# Arrhenius parameters from the enthalpy and entropy of activation

## Premises and conventions

Consider one elementary step in which $m$ reactant molecules $\mathrm X_1,\dots,\mathrm X_m$ pass through a dividing surface to products. The number $m$ is the molecularity. A species that enters twice is listed twice, and a solvent is not counted. The rate $v$ is the number of moles of reaction events per volume and time, and it defines the rate constant $k$ through the molar concentrations $c_j$:

$$v=k\prod_{j=1}^{m}c_j. \tag{1}$$

Thus $k$ has the unit (concentration)$^{1-m}$ (time)$^{-1}$, and a step $2\mathrm X\to$ products consumes X at the rate $2v$. The symbols $k_B$, $h$ and $R$ denote the Boltzmann, Planck and molar gas constants, and $T$ is the temperature.

The derivation rests on four premises.

1. **Equilibrium.** The reactants keep a Boltzmann distribution, and this distribution extends to the systems that reach the dividing surface from the reactant side.
2. **Classical crossing.** At the surface, motion along the reaction coordinate is classical and separable from the other degrees of freedom.
3. **No recrossing.** Each forward crossing gives one reaction event.
4. **Ideality.** The medium is an ideal-gas mixture or an ideal dilute solution. In solution, temperature derivatives are taken at fixed pressure.

## Step 1. The flux through the dividing surface

Give the reaction coordinate an effective mass $M$ and a momentum $P$. Place at the surface a slab of thickness $\delta$, thin enough for the potential to be constant across it.

Define the activated complex, labelled $\ddagger$, as a species that has all the degrees of freedom of a system on the surface except the reaction coordinate. Its energy includes the barrier height, and its equilibrium concentration is $c_\ddagger$.

In an ideal mixture the equilibrium concentration of a species is proportional to its partition function. By premise 2 the partition function in the slab factorises into that of the complex and that of the reaction coordinate, which has one state per area $h$ of its phase plane. The concentration of systems in the slab with momentum between $P$ and $P+dP$ is therefore

$$c_\ddagger\,\frac{\delta\,dP}{h}\,e^{-P^2/2Mk_BT}.$$

> **Predict.** A system with $P>0$ traverses the slab in the time $M\delta/P$. Will the rate depend on $\delta$ or on $M$?

Divide by the traversal time and add up all forward momenta, as premise 3 allows. The thickness cancels at once. The substitution $u=P^2/2Mk_BT$, with $P\,dP/M=k_BT\,du$, removes the mass:

$$v=\frac{c_\ddagger}{h}\int_0^\infty\frac{P}{M}\,e^{-P^2/2Mk_BT}\,dP=\frac{k_BT}{h}\,c_\ddagger\int_0^\infty e^{-u}\,du=\frac{k_BT}{h}\,c_\ddagger. \tag{2}$$

## Step 2. The concentration of complexes

By premise 4, each species $i$, the complex included, has a chemical potential of the form

$$\mu_i=\mu_i^\circ+RT\ln\frac{c_i}{c^*}, \tag{3}$$

where $\mu_i^\circ$ is the standard chemical potential and $c^*$ is the concentration in the standard state.

> **Predict.** The standard state of a solute is a fixed concentration $c_0$, and that of a gas is a fixed pressure $p_0$. In which case does $c^*$ depend on temperature?

In solution $c^*=c_0$ is a constant. In the gas the argument of the logarithm is $p_i/p_0$, with partial pressure $p_i=c_iRT$. Hence $c^*=p_0/RT$, which falls as $T$ rises.

Premise 1 requires $\mu_\ddagger=\sum_j\mu_j$. Define the standard Gibbs energy of activation as $\Delta G^\ddagger=\mu_\ddagger^\circ-\sum_j\mu_j^\circ$. Inserting (3) gives

$$\Delta G^\ddagger+RT\ln\frac{c_\ddagger}{c^*}=RT\sum_{j=1}^m\ln\frac{c_j}{c^*},$$

and exponentiating gives

$$c_\ddagger=(c^*)^{1-m}\,e^{-\Delta G^\ddagger/RT}\prod_{j=1}^m c_j.$$

Put this into (2) and compare with (1):

$$k=\frac{k_BT}{h}\,(c^*)^{1-m}\,e^{-\Delta G^\ddagger/RT}. \tag{4}$$

The factor $(c^*)^{1-m}$ supplies the unit that (1) demands.

## Step 3. The Arrhenius parameters

Define the activation energy $E_a$ and the pre-exponential factor $A$ at the temperature $T$ by

$$E_a=RT^2\,\frac{d\ln k}{dT},\qquad A=k\,e^{E_a/RT}. \tag{5}$$

Since $d(1/T)=-dT/T^2$, the tangent to the curve of $\ln k$ against $1/T$ has the slope $-E_a/R$ and the intercept $\ln A$. Both parameters may depend on the temperature at which the tangent is drawn.

> **Predict.** How many factors in (4) can contribute to $E_a$?

All three can. Take the logarithm of (4), differentiate term by term and multiply by $RT^2$:

$$E_a=RT+(1-m)RT^2\,\frac{d\ln c^*}{dT}+\left(\Delta G^\ddagger-T\,\frac{d\Delta G^\ddagger}{dT}\right). \tag{6}$$

Define the activation enthalpy $\Delta H^\ddagger$ and entropy $\Delta S^\ddagger$ as the standard partial molar values of the complex minus those of the reactants, so that $\Delta G^\ddagger=\Delta H^\ddagger-T\Delta S^\ddagger$. Equations (4) and (5) then give

$$A=\frac{k_BT}{h}\,(c^*)^{1-m}\,e^{\Delta S^\ddagger/R}\,\exp\!\left(\frac{E_a-\Delta H^\ddagger}{RT}\right). \tag{7}$$

Each $RT$ by which $E_a$ exceeds $\Delta H^\ddagger$ puts one factor $e$ into $A$.

## Step 4. The ideal gas

The standard state has a fixed pressure, so the relation $(\partial\mu/\partial T)_p=-S$ for the molar entropy $S$ gives $d\Delta G^\ddagger/dT=-\Delta S^\ddagger$. The bracket in (6) becomes $\Delta G^\ddagger+T\Delta S^\ddagger=\Delta H^\ddagger$. This step holds whether or not $\Delta H^\ddagger$ and $\Delta S^\ddagger$ vary with temperature.

> **Predict.** Use $c^*=p_0/RT$ in the middle term of (6). By how many units of $RT$ does $E_a$ exceed $\Delta H^\ddagger$?

Here $d\ln c^*/dT=-1/T$, so the middle term is $(m-1)RT$. Together with the first term it makes $m$ units, and (7) acquires the factor $e^m$:

$$\boxed{E_a=\Delta H^\ddagger+mRT,\qquad A=e^m\,\frac{k_BT}{h}\left(\frac{RT}{p_0}\right)^{m-1}e^{\Delta S^\ddagger(p_0)/R}} \tag{8}$$

> **Predict.** The standard pressure is a convention. Does $A$ change if $p_0$ is replaced by another value $p_1$?

The molar enthalpy of an ideal gas is independent of pressure, so $\Delta H^\ddagger$ and $E_a$ stay the same. Each standard molar entropy changes by $-R\ln(p_1/p_0)$. One complex is formed from $m$ molecules, and therefore

$$\Delta S^\ddagger(p_1)=\Delta S^\ddagger(p_0)+(m-1)R\ln\frac{p_1}{p_0}.$$

The entropy factor in (8) is multiplied by $(p_1/p_0)^{m-1}$, while the factor $(RT/p_0)^{m-1}$ is divided by the same amount. Thus $A$ is unchanged. For $m>1$ the value of $\Delta S^\ddagger$, and even its sign, depends on the stated standard pressure.

## Step 5. The solution

With $c^*=c_0$ the middle term of (6) vanishes. The bracket requires the partial molar entropy $S_i=-(\partial\mu_i/\partial T)_{p,n}$, in which the pressure and all the amounts $n$ are held fixed.

> **Predict.** Does holding the amounts fixed also hold the concentrations in (3) fixed?

It does so if the volume $V$ stays constant on heating. Let $\alpha=(\partial\ln V/\partial T)_p$ be the thermal expansion coefficient, which in the dilute limit is that of the solvent. From $c_i=n_i/V$ follows $\partial\ln c_i/\partial T=-\alpha$, and differentiating (3) gives

$$S_i=-\frac{d\mu_i^\circ}{dT}-R\ln\frac{c_i}{c_0}+\alpha RT.$$

Set $c_i=c_0$ and subtract the $m$ reactants from the complex:

$$\Delta S^\ddagger=-\frac{d\Delta G^\ddagger}{dT}+(1-m)\,\alpha RT.$$

The bracket in (6) is now $\Delta G^\ddagger+T\Delta S^\ddagger+(m-1)\alpha RT^2$, so

$$E_a=\Delta H^\ddagger+RT+(m-1)\,\alpha RT^2. \tag{9}$$

An incompressible, non-expanding solution has a volume independent of both pressure and temperature. At fixed pressure the second property, $\alpha=0$, suffices to remove the last term of (9). Equation (7) then acquires a single factor $e$ for any molecularity:

$$\boxed{E_a=\Delta H^\ddagger+RT,\qquad A=e\,\frac{k_BT}{h}\,c_0^{\,1-m}\,e^{\Delta S^\ddagger/R}} \tag{10}$$

Here $\Delta S^\ddagger$ refers to the standard concentration $c_0$. Results (8) and (10) hold under premises 1 to 4, with $k$ in concentration units, and (10) also uses $\alpha=0$.

> **Predict.** What does (9) give for a medium that expands like an ideal gas?

At fixed pressure such a medium has $V\propto T$, so $\alpha=1/T$ and (9) becomes $E_a=\Delta H^\ddagger+mRT$, as in (8). The difference of $(m-1)RT$ between the two boxed activation energies is thus the effect of thermal expansion. For $m=1$ the two results have the same form.

The excess $(E_a-\Delta H^\ddagger)/RT$, which by (9) equals $1+(m-1)\alpha T$, is plotted against $\alpha T$ for the molecularities $m=1$, 2 and 3. All three lines start from 1 in a non-expanding solution, as in (10), and reach $m$ at $\alpha T=1$, the ideal-gas value in (8). The line for $m=1$ is flat, so expansion adds to the excess only when two or more molecules form the complex.

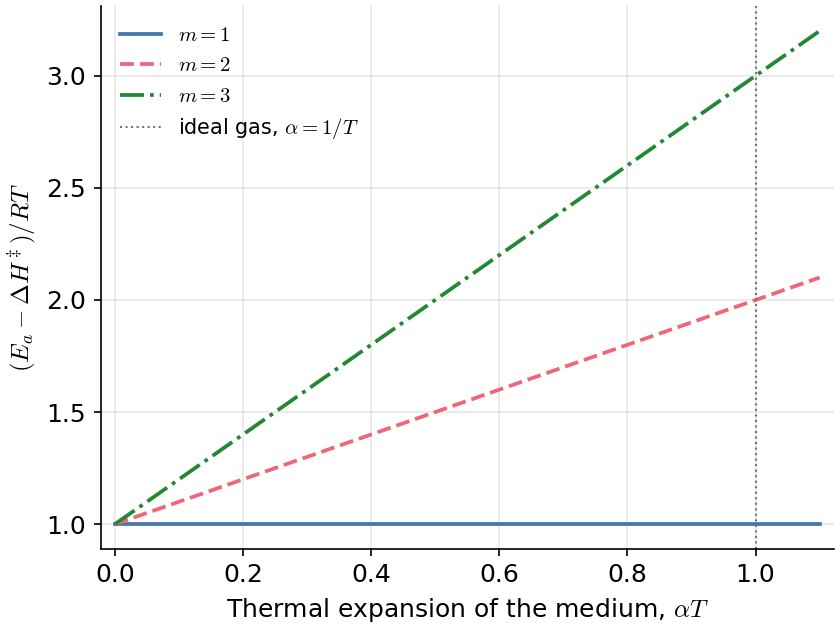

## Numerical illustration: a four-membered ring splits in two

Take a model of the cleavage of the process gas octafluorocyclobutane into two molecules of tetrafluoroethene,

$$\text{c-}\mathrm{C_4F_8}\rightleftharpoons 2\,\mathrm{C_2F_4},$$

at $T$ = 720 K with $p_0$ = 100 kPa. The model treats the reaction as one elementary ideal-gas step that obeys premises 1 to 4 in both directions, with a common dividing surface.

For the cleavage, assume $\Delta H^\ddagger$ = 300 kJ/mol and $\Delta S^\ddagger$ = 45 J/(mol K). Assume also a standard reaction enthalpy $\Delta_rH$ = 200 kJ/mol and a standard reaction entropy $\Delta_rS$ = 190 J/(mol K). The results below belong to this model.

The common factors in (8) are $RT$ = 5.99 kJ/mol, $k_BT/h$ = 1.50 × 10¹³ s⁻¹ and $RT/p_0$ = 0.0599 m³/mol.

The cleavage has $m=1$ and the reverse association has $m=2$. Both pass through the same complex, so the activation enthalpy and entropy of the association are those of the cleavage minus $\Delta_rH$ and $\Delta_rS$, respectively.

> **Predict.** Will the two activation energies differ by $\Delta_rH$?

Equation (8) and $k=Ae^{-E_a/RT}$ give:

| Quantity | Cleavage, $m=1$ | Association, $m=2$ |
|---|---|---|
| $\Delta H^\ddagger$ in kJ/mol | 300.0 | 100.0 |
| $\Delta S^\ddagger$ in J/(mol K) | 45.0 | -145.0 |
| $e^{\Delta S^\ddagger/R}$ | 224 | 2.67 × 10⁻⁸ |
| $E_a$ in kJ/mol | 306.0 | 112.0 |
| $A$ | 9.14 × 10¹⁵ s⁻¹ | 1.77 × 10⁵ m³/(mol s) |
| $k$ | 5.79 × 10⁻⁷ s⁻¹ | 0.00133 m³/(mol s) |

The cleavage adds $RT$ to its activation enthalpy and the association adds $2RT$. The activation energies therefore differ by $\Delta_rH-RT$ = 194.0 kJ/mol. The cleavage creates one extra mole of ideal gas per mole of reaction, which raises $pV$ by $RT$, so this difference is the change of internal energy in the reaction.

By (4), the ratio of the two rate constants is

$$\frac{k_{\text{cleavage}}}{k_{\text{association}}}=\frac{p_0}{RT}\,\exp\!\left(-\frac{\Delta_rH-T\Delta_rS}{RT}\right),$$

which is the equilibrium constant in concentration units. The rate constants in the table give 4.34 × 10⁻⁴ mol/m³ for the left side, and the assumed reaction enthalpy and entropy give the same value, 4.34 × 10⁻⁴ mol/m³, for the right side.